\section*{Accessible pore fraction on a branching pore network}

\subsection*{Result}

An ultra-low-permittivity film is modelled as a network of cells, called sites, on a Bethe lattice with three neighbours per site. Each site is a pore with probability $p$ and solid with probability $1-p$, independently of all other sites. A pore is called accessible if it belongs to an infinite connected cluster of pores. The fraction of the pores that are accessible is
\begin{equation}
\theta(p)=
\begin{cases}
0, & 0<p\le \tfrac12,\\[4pt]
1-\left(\dfrac{1-p}{p}\right)^{3}, & \tfrac12<p\le 1 .
\end{cases}
\label{eq:result}
\end{equation}
The reference quantity in $\theta$ is the number of pores. Referred to all sites, pores and solid together, the accessible fraction is
\begin{equation}
P(p)=p\,\theta(p).
\label{eq:allsites}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The Bethe lattice is an infinite connected graph without closed loops in which every site has exactly three neighbours. Any two sites are therefore joined by one path that does not retrace its steps.
\item The states of different sites are independent, and each site is a pore with the same probability $p$, where $0<p\le 1$.
\item Two neighbouring pores are connected. A cluster is a maximal set of pores joined by chains of neighbouring pores. A solid site interrupts every chain that would pass through it.
\item If several infinite clusters are present, their pores are counted together as accessible. Pores in finite clusters are called closed.
\item The fraction $\theta$ is the conditional probability that a site is accessible, given that it is a pore.
\end{enumerate}

The last convention agrees with a count of pores. Take any finite, non-empty set of $M$ sites. All sites of the lattice are equivalent, so the expected number of pores in the set is $Mp$ and the expected number of accessible pores is $Mp\,\theta$. The ratio of the two expected numbers is $\theta$. Dividing the second number by $M$ instead gives equation (\ref{eq:allsites}).

\subsection*{Proof}

\paragraph{Step 1: branches.}
Choose a site $A$ and one of its neighbours $B$. The branch from $A$ through $B$ consists of $B$ and all sites that are reached from $B$ without returning to $A$. The site $B$ has depth 1 in this branch, its two other neighbours have depth 2, and so on. Because the lattice has no loops, depth $n$ contains $2^{n-1}$ sites.

The branch is said to reach depth $n$ if there is a chain of $n$ pores that starts at $B$ and goes one step deeper each time. Let $q_n$ be the probability that the branch does not reach depth $n$. A chain of zero pores is taken to exist in every case, so
\begin{equation}
q_0=0 .
\label{eq:start}
\end{equation}

\paragraph{Step 2: recursion in the depth.}
The branch fails to reach depth $n+1$ in two mutually exclusive ways.
\begin{itemize}
\item The site $B$ is solid. This has probability $1-p$.
\item The site $B$ is a pore, and neither of the two branches that continue from $B$ reaches depth $n$, counted from its own first site.
\end{itemize}
The two continuing branches have no site in common, and neither contains $B$. Their states are therefore independent of each other and of the state of $B$. Each has the same structure as the original branch, so each fails with probability $q_n$. The second way has probability $p\,q_n^2$, and the sum is
\begin{equation}
q_{n+1}=1-p+p\,q_n^{2}.
\label{eq:recursion}
\end{equation}

\paragraph{Step 3: the limit exists.}
A chain of $n+1$ pores contains a chain of $n$ pores. A branch that fails to reach depth $n$ thus also fails to reach depth $n+1$, and
\begin{equation}
q_n\le q_{n+1}\le 1 .
\end{equation}
A non-decreasing bounded sequence converges. Call its limit $q$. The events ``depth $n$ is not reached'' grow with $n$, so by continuity of probability $q$ is the probability that the branch fails at some finite depth.

If the branch fails at depth $n$, the pores in it that are connected to $B$, with $B$ included, lie at depths below $n$, and their number is at most $2^{n-1}-1$. If it fails at no depth, it contains connected pores at every depth, and their number is infinite. Hence $q$ is the probability that the branch contributes finitely many pores to the cluster of $A$ when $A$ is a pore.

\paragraph{Step 4: the fixed points.}
The right side of equation (\ref{eq:recursion}) is continuous in $q_n$. Taking $n\to\infty$ on both sides gives
\begin{equation}
q=1-p+p\,q^{2}.
\end{equation}
Moving all terms to one side and factorising gives
\begin{equation}
p\,q^{2}-q+1-p=(q-1)\bigl(p\,q-(1-p)\bigr)=0 .
\label{eq:factor}
\end{equation}
The two roots are
\begin{equation}
q=1
\qquad\text{and}\qquad
q=r,\quad r=\frac{1-p}{p}.
\label{eq:roots}
\end{equation}

\paragraph{Step 5: choice of the root.}
Let $x\ge 0$ be either root. Then $q_0=0\le x$. If $q_n\le x$, then, because the square is an increasing function of a non-negative argument,
\begin{equation}
q_{n+1}=1-p+p\,q_n^{2}\le 1-p+p\,x^{2}=x .
\end{equation}
By induction $q_n\le x$ for all $n$, and so $q\le x$. The limit is itself a root and is not larger than either root. It is therefore the smaller one:
\begin{equation}
q=\min(1,r)=
\begin{cases}
1, & 0<p\le\tfrac12,\\[2pt]
\dfrac{1-p}{p}, & \tfrac12<p\le1 .
\end{cases}
\label{eq:q}
\end{equation}
The change occurs where $r=1$, that is, where $1-p=p$.

\paragraph{Step 6: three branches at a pore.}
Let $A$ be a pore. Its cluster consists of $A$ and the contributions of its three branches. The cluster is finite if and only if all three contributions are finite. The three branches share no site and do not contain $A$, so they are independent of one another and of the condition that $A$ is a pore. The probability of a finite cluster is $q^3$, and
\begin{equation}
\theta=1-q^{3}.
\label{eq:theta}
\end{equation}
Inserting equation (\ref{eq:q}) gives equation (\ref{eq:result}). The exponent is 3 here and 2 in the recursion because the starting pore has three outward neighbours, whereas a pore reached from another one has two. $\blacksquare$

\subsection*{Second derivation: counting the closed clusters}

The closed fraction can also be obtained by adding the probabilities of all finite clusters.

\paragraph{Probability of one cluster.}
Consider a connected set of $s$ sites. It contains $s-1$ internal links, because it is connected and has no loops. Its sites have $3s$ link ends in total, of which $2(s-1)$ belong to internal links. The number of links that lead out of the set is
\begin{equation}
3s-2(s-1)=s+2 .
\end{equation}
These links end on $s+2$ different sites, since two links ending on the same outside site would close a loop. The set is a complete cluster if its $s$ sites are pores and the $s+2$ surrounding sites are solid. Given that one chosen site of the set is a pore, the probability is $p^{s-1}(1-p)^{s+2}$. With $a_s$ denoting the number of connected sets of $s$ sites that contain the chosen site, the probability that its cluster has $s$ pores is
\begin{equation}
w_s=a_s\,p^{s-1}(1-p)^{s+2}.
\label{eq:ws}
\end{equation}

\paragraph{Number of sets.}
Let $C(x)$ be the generating function of the connected sets within one branch that are either empty or contain its first site, with a factor $x$ for each site. A non-empty set consists of the first site and one such set in each of the two continuing branches. Therefore
\begin{equation}
C=1+x\,C^{2},
\qquad
\sum_{s\ge1}a_s x^{s}=x\,C^{3}.
\label{eq:gen}
\end{equation}
Write $C=1+B$, so that $B=x(1+B)^2$. The Lagrange inversion theorem gives, for $m\ge1$, the coefficient of $x^m$ in $(1+B)^3$ as $1/m$ times the coefficient of $u^{m-1}$ in $3(1+u)^{2}(1+u)^{2m}$:
\begin{equation}
[x^{m}]\,C^{3}=\frac{3}{m}\binom{2m+2}{m-1}
=\frac{3}{2m+3}\binom{2m+3}{m}.
\end{equation}
The last form also gives the correct value 1 at $m=0$. Setting $m=s-1$ yields
\begin{equation}
a_s=\frac{3}{2s+1}\binom{2s+1}{s-1}.
\label{eq:as}
\end{equation}
The first values are $a_1=1$, $a_2=3$ and $a_3=9$. The value 9 consists of three chains with the chosen site in the middle and six with it at an end.

\paragraph{The sum.}
The quadratic equation for $C$ has the solution with $C(0)=1$
\begin{equation}
C(x)=\frac{1-\sqrt{1-4x}}{2x},
\label{eq:C}
\end{equation}
where the value at $x=0$ is the limit. The other sign of the root diverges for $x\to0$. The function is analytic for $|x|<\tfrac14$, so its power series converges there. Put $x=p(1-p)$, which is smaller than $\tfrac14$ for $p\ne\tfrac12$. From equations (\ref{eq:ws}) and (\ref{eq:gen}),
\begin{equation}
\sum_{s\ge1}w_s=\frac{(1-p)^{2}}{p}\sum_{s\ge1}a_s x^{s}
=\frac{(1-p)^{2}}{p}\,x\,C^{3}=(1-p)^{3}C^{3}.
\end{equation}
Since $1-4p(1-p)=(2p-1)^2$, the square root equals $|2p-1|$. This gives $C=1/p$ for $p>\tfrac12$ and $C=1/(1-p)$ for $p<\tfrac12$. Hence
\begin{equation}
\sum_{s\ge1}w_s=
\begin{cases}
1, & 0<p<\tfrac12,\\[2pt]
\left(\dfrac{1-p}{p}\right)^{3}, & \tfrac12<p\le1 .
\end{cases}
\label{eq:sum}
\end{equation}
At $p=\tfrac12$ the argument is $x=\tfrac14$. The coefficients of $C$ are non-negative, so by monotone convergence the series has the value $C(\tfrac14)=2$ there, and the sum is again 1. In each case the sum equals $q^3=1-\theta$, in agreement with equation (\ref{eq:theta}).

\subsection*{Consequences}

\paragraph{Behaviour at the threshold.}
For $p>\tfrac12$ the difference of cubes factorises:
\begin{equation}
\theta=\frac{p^{3}-(1-p)^{3}}{p^{3}}
=\frac{(2p-1)(p^{2}-p+1)}{p^{3}} .
\label{eq:fact}
\end{equation}
The first factor vanishes at $p=\tfrac12$, so $\theta$ is continuous there. Differentiating equation (\ref{eq:result}) with $\mathrm dr/\mathrm dp=-1/p^2$ gives
\begin{equation}
\frac{\mathrm d\theta}{\mathrm dp}=\frac{3(1-p)^{2}}{p^{4}},
\qquad \tfrac12<p<1 .
\label{eq:slope}
\end{equation}
The derivative is positive, so the accessible fraction rises with $p$ from 0 to 1. Its limit for $p\to\tfrac12$ from above is 12, whereas the slope below the threshold is 0. To first order above the threshold, $\theta\simeq12\,(p-\tfrac12)$.

Both accessible fractions leave zero with a kink at $p=\tfrac12$. The figure shows them against the pore probability $p$ for the lattice with three neighbours per site: $\theta$ is referred to the pores and $P=p\,\theta$ to all sites. Above the threshold $P$ lies below $\theta$, and the two meet only at $p=1$, where no solid sites are left.

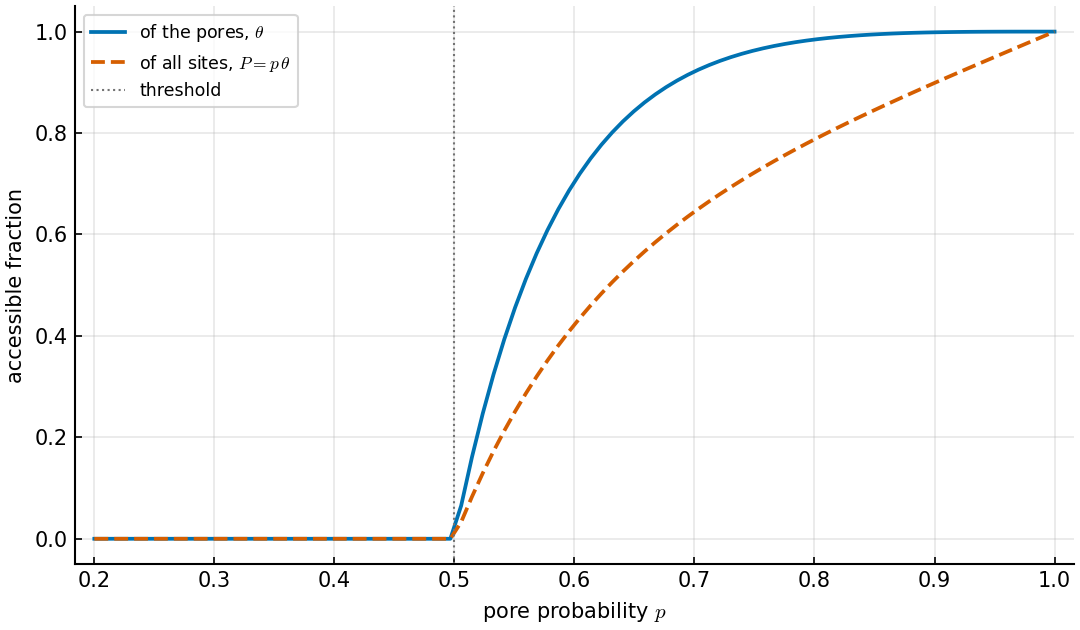

\paragraph{Connection over a finite number of steps.}
Let $\theta_n=1-q_n^3$ be the probability that a given pore is connected to at least one pore $n$ steps away. For $\tfrac12<p<1$, subtracting equation (\ref{eq:recursion}) from $r=1-p+p\,r^2$ gives
\begin{equation}
r-q_{n+1}=p\,(r+q_n)(r-q_n)\le 2pr\,(r-q_n)=2(1-p)\,(r-q_n),
\end{equation}
because $q_n\le r$. Starting from $r-q_0=r$, repeated use yields
\begin{equation}
0\le r-q_n\le r\,\bigl[2(1-p)\bigr]^{n}.
\end{equation}
With $r^3-q_n^3=(r-q_n)(r^2+rq_n+q_n^2)\le3r^2(r-q_n)$ it follows that
\begin{equation}
0\le\theta_n-\theta\le3r^{3}\bigl[2(1-p)\bigr]^{n}.
\label{eq:bound}
\end{equation}
The bracket is smaller than 1 above the threshold, so $\theta_n$ approaches $\theta$ from above at least geometrically.

\subsection*{Numerical illustration}

Take a model ultra-low-permittivity film with pore occupancy $p=0.7$. This lies above $\tfrac12$, so the second line of equation (\ref{eq:result}) applies. The probability that one branch ends at a finite depth is
\begin{equation}
r=\frac{1-p}{p}=0.4286,
\end{equation}
and the closed fraction of the pores is $r^3=0.07872$. The accessible fraction of the pores is
\begin{equation}
\theta=1-r^{3}=0.9213.
\end{equation}
Thus 92.1 per cent of the pores in the model film are accessible and 7.9 per cent are closed.

Referred to all sites, the accessible pores make up $p\,\theta=0.6449$, the closed pores $p\,r^3=0.0551$ and the solid sites $1-p=0.3$. These three classes cover all sites.

Ten applications of equation (\ref{eq:recursion}), starting from $q_0=0$, give $\theta_{10}=0.9218$. It exceeds $\theta$ by 0.00051, which is within the bound of 0.00143 from equation (\ref{eq:bound}).